## Appendix: Activation energy from a hydrogen-depleted reduction peak

### Problem

A nickel oxide film is reduced by NiO + H₂ → Ni + H₂O in a mixed flow cell while its temperature rises linearly. The inlet gas holds 5 per cent hydrogen. The recorded signal is the fractional depletion of hydrogen, $\theta = 1 - C/C_0$, where $C_0$ and $C$ are the inlet and cell concentrations. The settings, taken as free of error, are:

| Setting | Value |
|---|---|
| heating rate $\beta$ | 0.2 K/s |
| gas flow $F$ | 0.4 cm³/s |
| coated area $G$ | 200 cm² |
| reference state for $F$ and $C$ | 273.15 K, 101325 Pa |

The following data were made for this exercise and rounded as readings are. Their standard errors are taken as independent.

| Reading | Value | Standard error |
|---|---|---|
| temperature of the maximum, $T_m$ | 612 K | 2 K |
| depletion at the maximum, $\theta_m$ | 0.50 | 0.005 |
| area $\int\theta\,dT$ below $T_m$, $J_1$ | 29.6 K | 0.4 K |
| area $\int\theta\,dT$ above $T_m$, $J_2$ | 15.3 K | 0.2 K |

The error of $T_m$ is an error in locating the maximum along the trace. The errors of $J_1$ and $J_2$ are those at a fixed dividing temperature.

Find the activation energy $E$, the prefactor $A$ and the film thickness $d$, with their standard errors. Decide whether the peak condition for an undepleted gas may be used.

### Model

Let $S$ be the amount of unreduced NiO, initially $S_0$. The premises are:

- The reduction rate is $kSC$, with $k = A\exp(-E/RT)$ and $E$ a molar energy.
- The cell is perfectly mixed, at constant pressure, and storage of gas in it is neglected.
- The gas is ideal. $F$ and $C$ are both referred to the stated reference state, so $FC$ is the molar flow of hydrogen at every cell temperature.
- The ramp starts before reduction sets in and continues until all oxide is reduced.

One H₂O replaces each H₂, so the total molar flow is unchanged. The hydrogen balance $F(C_0-C)=kSC$ gives

$$C=\frac{C_0}{1+x},\qquad \theta=\frac{x}{1+x},\qquad x=\frac{kS}{F}.$$

The oxide balance is $\beta\,dS/dT=-FC_0\theta$. Integrated over the whole peak, it gives

$$\int\theta\,dT=P,\qquad P=\frac{\beta S_0}{FC_0}.$$

Since $\theta<1$, the interval that contains the whole consumption is at least $P$ wide. The area divided by the height, $P/\theta_m$, also exceeds $P$.

### Peak condition

Because $\theta$ increases with $x$, its maximum lies where $d\ln k/dT=-d\ln S/dT$. With $C_m=C_0(1-\theta_m)$ and $S_m$ the oxide left at the maximum, this reads

$$\frac{E}{RT_m^2}=\frac{A\,C_m}{\beta}\,e^{-E/RT_m}=\frac{FC_0\theta_m}{\beta S_m}.$$

The oxide left at the maximum is consumed above $T_m$, so $S_m=FC_0J_2/\beta$. Hence

$$D\equiv\frac{RT_m^2}{E}=\frac{J_2}{\theta_m}.$$

The tail area divided by the height therefore gives $E$ at any degree of depletion.

**Small $P$.** The same equations give $\theta_m=(P/D)(S_m/S_0)\le P/D$. For $P\ll D$ the concentration $C_m$ tends to $C_0$, and the condition becomes $E/(RT_m^2)=(AC_0/\beta)\exp(-E/RT_m)$.

**Large $P$.** Let $q=P/D\ge1$ and $\kappa=kS_0/F$. At the maximum $\kappa_m=q/(1-\theta_m)$. Below $T_m$ the Arrhenius law gives $\kappa\le\kappa_m e^{-(T_m-T)/D}$, while $\theta\le\theta_m$ and $\theta\le\kappa$. Integrating the smaller of the two bounds on $\theta$ over temperatures below $T_m$ gives

$$q-\theta_m\le\theta_m\left[1+\ln\frac{q}{\theta_m(1-\theta_m)}\right].$$

With $\theta_m<1$ and $\theta_m\ln(1/\theta_m)\le1/e$ it follows that

$$1-\theta_m\le q\,e^{\,2+1/e-q}.$$

Thus $\theta_m\to1$ as $q\to\infty$. Differentiating $\ln\theta$ twice along the ramp gives, at the maximum,

$$\frac{d^2\ln\theta}{dT^2}=-(1-\theta_m)\left(\frac1{D^2}+\frac{2}{DT_m}\right).$$

The factor $1-\theta_m$ flattens the top as the hydrogen supply is used up.

### Inversion

The tail gives $D=J_2/\theta_m=$ 30.6 K, so

$$E=\frac{RT_m^2\theta_m}{J_2}$$

equals 102 kJ/mol. The peak condition then yields

$$A=\frac{\beta}{D\,C_0(1-\theta_m)}\,e^{T_m/D},$$

which is 2.84 × 10¹² cm³ mol⁻¹ s⁻¹.

The total area gives $P=J_1+J_2=$ 44.9 K. This exceeds $D$, so the premise $P\ll D$ of the undepleted condition is not met. With the same $E$ and $T_m$, that condition would multiply the inferred $A$ by $1-\theta_m=$ 0.50.

The curve for the undepleted concentration $C_0$ meets $E/(RT^2)$ about 19 K below the measured maximum, whereas the curve for $C_m$ meets it at $T_m$, as the inversion requires. Plotted against temperature are the two sides of the peak condition, with $E$, $A$ and $\beta$ held at the values above and the concentration fixed at $C_m$ or $C_0$.

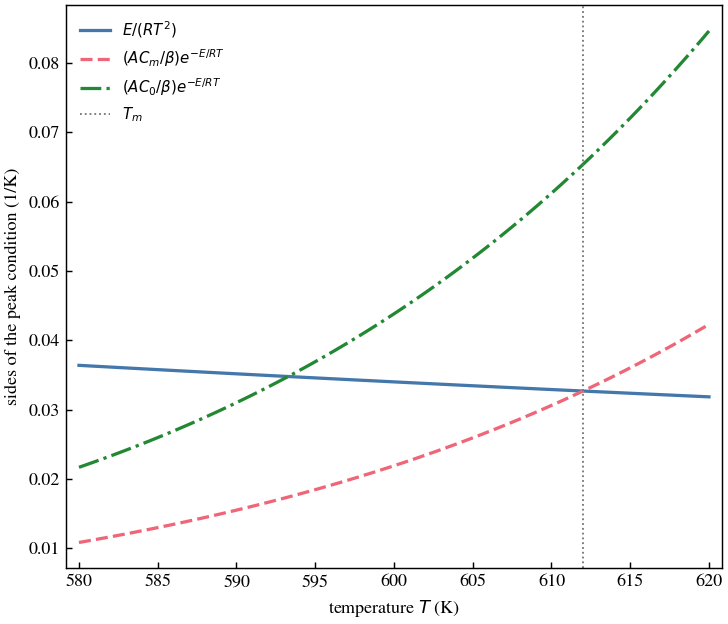

The amount of oxide is $S_0=PFC_0/\beta=$ 200 µmol. A cubic rock-salt cell of edge $a$ holds four NiO units. For a dense film with the compiled value $a=$ 4.171 Å (listed by Liu, 2019), the thickness is

$$d=\frac{S_0N_Aa^3}{4G},$$

or 109 nm.

### How the errors carry through

Let $t$ be the error in locating the maximum, $b$ the error of $\theta_m$, and $\delta_1$, $\delta_2$ the errors of the two areas at a fixed dividing temperature. The trace is stationary at its maximum, so $t$ leaves $\theta_m$ unchanged to first order. It does move the dividing line and changes the tail area by $-\theta_m t$. Therefore

$$\frac{\delta D}{D}=\frac{\delta_2}{J_2}-\frac{b}{\theta_m}-\frac{t}{D}.$$

Inserting this in $\ln E$ and $\ln A$, with $u=T_m/D=E/RT_m$, gives

$$\delta\ln E=\left(\frac{2}{T_m}+\frac1D\right)t+\frac{b}{\theta_m}-\frac{\delta_2}{J_2},$$

$$\delta\ln A=(2+u)\frac{t}{D}+(1+u)\left(\frac{b}{\theta_m}-\frac{\delta_2}{J_2}\right)+\frac{b}{1-\theta_m}.$$

For independent errors the squares of the terms in $t$, $b$ and $\delta_2$ add, after the two terms in $b$ have been combined. The standard error of $E$ is 7.5 kJ/mol, and that of $\ln A$ is 1.5, a factor of 4.4 in $A$. The location of the maximum contributes more to the error of $E$ than the other two readings together. A shift by its standard error lowers the signal by 5.9 × 10⁻⁴, which is less than the standard error of $\theta_m$.

The errors of $E$ and $A$ are correlated. For the rate coefficient at the fixed temperature $T_m$ quoted in the table, $\delta\ln k=\delta\ln A-u\,\delta\ln E$, so

$$\delta\ln k=\frac{b}{\theta_m(1-\theta_m)}-\frac{\delta_2}{J_2}.$$

The location error cancels to first order. The relative standard error of $k$ is 2.4 per cent. At fixed $b$, the first term diverges as $\theta_m\to1$: a saturated peak loses the information on $k$ at its top.

A shifted dividing line leaves $J_1+J_2$ unchanged. Hence $\delta P=\delta_1+\delta_2$, with a standard error of 0.45 K. With $a$, $G$ and the flow settings held fixed, the thickness has the same relative error, which amounts to 1.1 nm.

### Result

| Quantity | Inferred value | Standard error |
|---|---|---|
| $E$ | 102 kJ/mol | 7.51 kJ/mol |
| $\ln[A/(\mathrm{cm^3\,mol^{-1}\,s^{-1}})]$ | 28.7 | 1.48 |
| $k(T_m)$ | 5860 cm³ mol⁻¹ s⁻¹ | 140 cm³ mol⁻¹ s⁻¹ |
| $P$ | 44.9 K | 0.447 K |
| $d$ | 109 nm | 1.09 nm |

The undepleted peak condition may not be used for this trace. The condition with $C_m$ holds under the premises of the model.